# Interface toughness against phase angle: a split strip with two load modes

A crack on an interface grows when $G_I+\lambda G_{II}=\Gamma_I$. Here $G_I$ and $G_{II}$ are the opening and sliding parts of the energy release rate $G$, $\Gamma_I$ is the toughness in pure opening, and $\lambda>0$ weights the sliding part. The total $G$ at growth is the toughness $\Gamma(\psi)$. A strip carrying two moments gives this function in closed form.

## 1. The general statement

Let the second Dundurs parameter vanish:

$$\beta=\frac{\mu_1(\kappa_2-1)-\mu_2(\kappa_1-1)}{\mu_1(\kappa_2+1)+\mu_2(\kappa_1+1)}=0,\qquad \kappa_i=3-4\nu_i ,$$

with shear moduli $\mu_i$, Poisson ratios $\nu_i$ and plane strain. The stress intensity factors then define the phase angle without a reference length:

$$\tan\psi=\frac{K_{II}}{K_I},\qquad G_I=\frac{K_I^2}{E_*}=G\cos^2\psi,\qquad G_{II}=\frac{K_{II}^2}{E_*}=G\sin^2\psi .$$

Here $1/E_*=\tfrac12(1/E_1'+1/E_2')$ and $E_i'=E_i/(1-\nu_i^2)$, with Young's moduli $E_i$. Take $K_I\ge0$ and $0\le\psi\le\pi/2$.

**Predict.** Put these parts into the growth condition. What is $G$ at growth?

**Answer.** The condition reads $G(\cos^2\psi+\lambda\sin^2\psi)=\Gamma_I$, so

$$\boxed{\Gamma(\psi)=\frac{\Gamma_I}{1+(\lambda-1)\sin^2\psi}}$$

Its slope is

$$\frac{d\Gamma}{d\psi}=\frac{\Gamma_I(1-\lambda)\sin2\psi}{[1+(\lambda-1)\sin^2\psi]^2}.$$

For $0<\lambda<1$ the toughness rises from $\Gamma_I$ at $\psi=0$ to $\Gamma_I/\lambda$ at $\psi=\pi/2$. For $\lambda=1$ it is constant, and for $\lambda>1$ it falls.

The plot below shows the ratio $\Gamma/\Gamma_I$ against the phase angle for four fixed weights $\lambda$. All curves start together in pure opening and separate as sliding is added, with the largest spread in pure sliding.

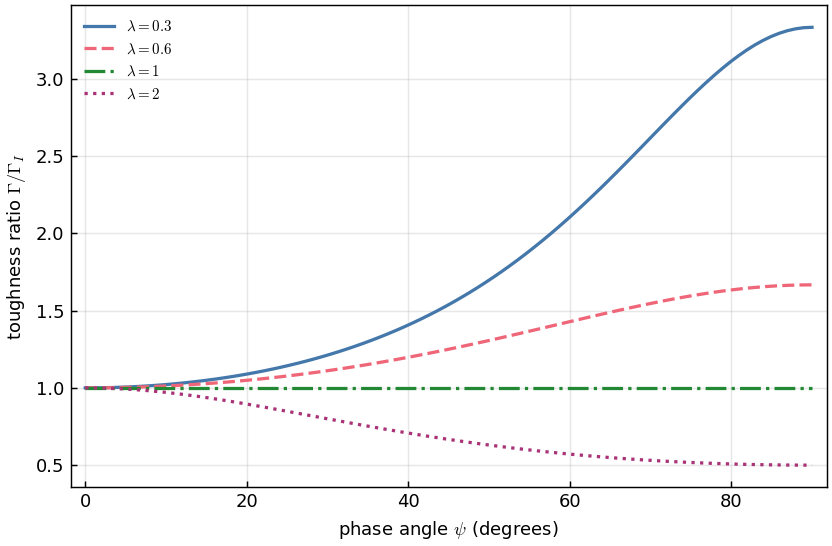

## 2. The smallest model

Take a model stack with a low-k dielectric on SiCN, bonded between two substrates. The crack runs along the interface between the two films. Each film is assigned the elastic constants of the substrates and counted as part of its arm. The stack is then a homogeneous strip of thickness $2h$, split at mid-plane into two arms of thickness $h$. Equal constants give $\beta=0$ and $E_*=E'$.

Far behind the tip the arms carry moments per unit width and no axial force. A moment is positive when it makes its arm convex upward. The crack tip lies to the right of the split part. Write

$$M_{\text{lower}}=N+M,\qquad M_{\text{upper}}=N-M,\qquad M\ge0 .$$

**Predict.** Reflect the strip in the crack plane. Which load part opens the crack, and which makes it slide?

**Answer.** Reflection exchanges the arms and reverses the sense of bending. The $M$ part is unchanged, so it has $K_{II}=0$ and is pure opening. The $N$ part changes sign, so it has $K_I=0$ and is pure sliding. Shear is counted so that $K_{II}>0$ for $N>0$.

## 3. Energy released by the two modes

Let the tip be far from the ends and from the load points. When it advances by a unit length at fixed moments, a unit length of intact strip becomes a unit length of two bent arms. In linear elasticity at fixed load, $G$ equals the resulting increase in strain energy per unit width.

An arm with moment $m$ stores $6m^2/(E'h^3)$ per unit length and width. The intact strip is twice as thick and carries $2N$, so it stores $6(2N)^2/[E'(2h)^3]=3N^2/(E'h^3)$.

**Predict.** Does the difference contain a product $MN$?

**Answer.** No, since the products from the two arms cancel:

$$G=\frac{6[(N+M)^2+(N-M)^2]-3N^2}{E'h^3}=\frac{12M^2}{E'h^3}+\frac{9N^2}{E'h^3}.$$

The first term is $G_I$ and the second is $G_{II}$. Hence, for $M>0$,

$$\tan\psi=\frac{\sqrt3}{2}\,r,\qquad r=\frac NM .$$

## 4. Growth in the model

The growth condition becomes an ellipse in the plane of the two loads:

$$12M^2+9\lambda N^2=E'h^3\Gamma_I .$$

Dividing the total energy release rate by its weighted counterpart gives

$$\Gamma=\Gamma_I\,\frac{12+9r^2}{12+9\lambda r^2}=\Gamma_I\,\frac{4+3r^2}{4+3\lambda r^2}.$$

To compare this with the general statement, use $\sin^2\psi=3r^2/(4+3r^2)$. Then

$$1+(\lambda-1)\sin^2\psi=\frac{4+3\lambda r^2}{4+3r^2},$$

and the boxed formula returns the model's toughness for every $r\ge0$.

## 5. Four-point bending

Let the upper substrate be notched and lie on the tension side. Between the inner load points the split upper arm carries no moment, and the lower arm carries the full moment $m$ per unit width.

**Predict.** What are $M$, $N$ and the phase angle?

**Answer.** From $N-M=0$ and $N+M=m$ follows $M=N=m/2$, so $r=1$. The angle is $\psi=\arctan(\sqrt3/2)$, or 40.9°, and

$$G=\frac{21m^2}{4E'h^3},\qquad \Gamma=\frac{7\,\Gamma_I}{4+3\lambda},\qquad m_c=2\sqrt{\frac{E'h^3\Gamma_I}{12+9\lambda}},$$

where $m_c$ is the moment at growth.

For numbers, use an assumed opening toughness $\Gamma_I$ = 4 J/m², an assumed weight $\lambda$ = 0.3, an assumed plane-strain modulus $E'$ = 170 GPa and an assumed arm thickness $h$ = 0.7 mm. The crack then grows at $m_c$ = 7.97 N, a moment per unit width in N·m/m, and the total toughness is 5.71 J/m².

For comparison, choose the loads so that the phase angle is 43°. This requires $r=2\tan\psi/\sqrt3$ = 1.08. In the model this means that the upper arm carries 0.0370 times the moment of the lower arm, in the same sense.

**Predict.** Will this added sliding raise or lower the total toughness?

**Answer.** It raises it, because $\lambda<1$ and $\psi$ has increased. The table sets the ratio of energies in the model beside the boxed formula.

| Loading | $r$ | $\psi$ | $\Gamma$ from moments (J/m²) | $\Gamma$ from angle (J/m²) |
|---|---|---|---|---|
| Pure opening | 0 | 0 | 4 | 4 |
| Four-point bending | 1 | 40.9° | 5.71 | 5.71 |
| Chosen angle | 1.08 | 43° | 5.93 | 5.93 |
| Pure sliding | $\infty$ | $\pi/2$ | 13.3 | 13.3 |

These toughnesses belong to the model with its assumed $\Gamma_I$ and $\lambda$.

## 6. Turn the problem round

Keep the same $\Gamma_I$, but let $\lambda$ be unknown. Suppose a made-up four-point reading gives $\Gamma$ = 6 J/m².

**Predict.** The reading is 5.0 percent above the four-point value in the table. Will the inferred pure-sliding toughness rise by the same fraction?

**Answer.** Solving the four-point result for the weight gives

$$\lambda=\frac{7\Gamma_I-4\Gamma}{3\Gamma},\qquad \Gamma(\pi/2)=\frac{\Gamma_I}{\lambda}=\frac{3\,\Gamma_I\Gamma}{7\Gamma_I-4\Gamma}.$$

The reading gives $\lambda$ = 0.222 and a pure-sliding toughness of 18 J/m². That is 35 percent above the table's value, a larger fraction than the change in the reading.

The denominator explains the amplification: it tends to zero as $\Gamma$ approaches $7\Gamma_I/4$. At that bound $\lambda\to0$, so the four-point toughness stays finite while the pure-sliding toughness grows without limit.